# Oral examination: where umklapp scattering dominates

The candidate is shown a Debye–Callaway model of an alloy crystal, with parameters close to those of gallium arsenide. Three processes resist the heat flow: phonons scatter at the boundaries, at point defects, and from each other by umklapp. All rates are divided by $\omega^2$, the square of the phonon's angular frequency.

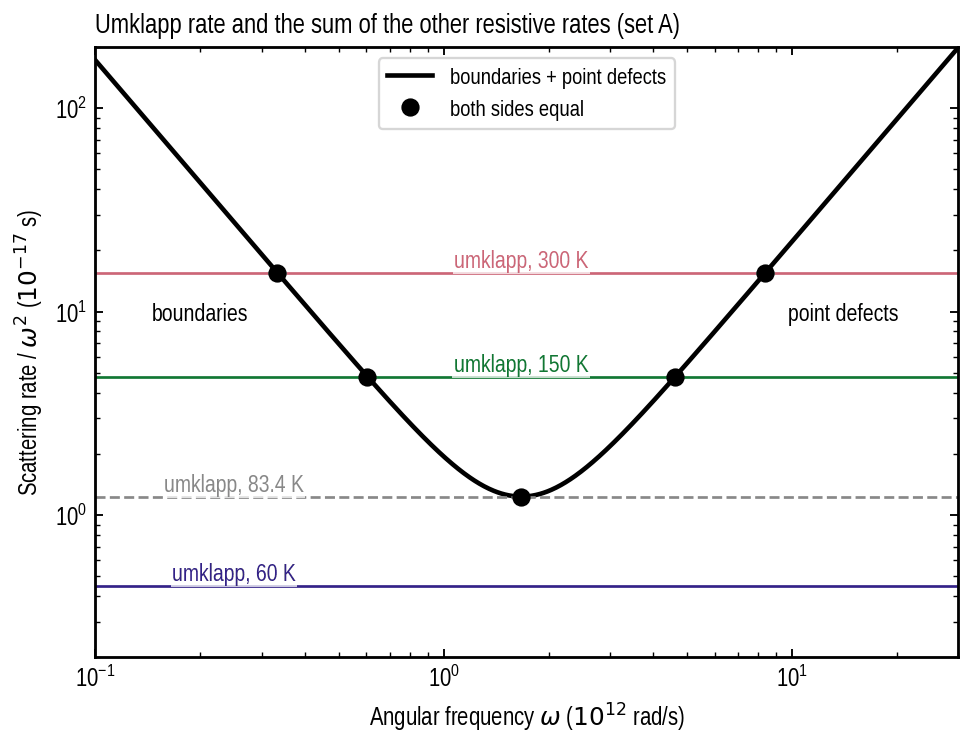

**Examiner:** Where does umklapp outweigh the other two together, at 300 K?

**Student:** Between the two dots on the salmon line, where that line runs above the black curve. The frequencies at the ends differ by a factor of about 25.

**Examiner:** Why does this window have two ends?

**Student:** The boundary rate doesn't depend on frequency, so after the division it falls as $\omega^{-2}$. The point-defect rate grows as $\omega^4$, so it rises as $\omega^2$. Umklapp itself goes as $\omega^2$ and becomes flat. It loses to boundaries on the left and to defects on the right.

**Examiner:** And on cooling the window vanishes. Which curve is responsible?

**Student:** Only the umklapp line moves. Fewer phonons are energetic enough for umklapp, so its rate falls faster than in proportion to temperature: from 300 K to 150 K it drops by about three, not two. At the dashed line the two dots have merged.

**Examiner:** How is the resistive scattering shared out at that merged dot?

**Student:** Three processes meet there, so a third each.

**Examiner:** Read me the legend entry for the black curve.

**Student:** "Boundaries + point defects". It's a sum. So umklapp alone equals the other two together, and has half. The dot sits at the bottom of the valley, where the slopes of an $\omega^{-2}$ and an $\omega^2$ term cancel. That requires the terms to be equal. So a quarter each.

**Examiner:** Then at what height would all three be equal?

**Student:** At half the height of the dashed line, at the same frequency. The 60 K line is lower still, so there umklapp is weaker than either of the others.

**Examiner:** Keep the crystal at 60 K and the alloy unchanged. Can you bring the window back?

**Student:** I'd enlarge the crystal. Its boundary length $L$ enters the boundary rate as $1/L$, so the left arm sinks. The valley floor is twice the geometric mean of the two terms, so it sinks only as $1/\sqrt{L}$. It has to come down to the blue line. From the axis, that's a factor of about 2.7, so $L$ must grow by $2.7^2$, a little over seven.

**Examiner:** And beyond that length?

**Student:** The blue line cuts the valley twice, and umklapp has its window again.

The run behind this took 0.03 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
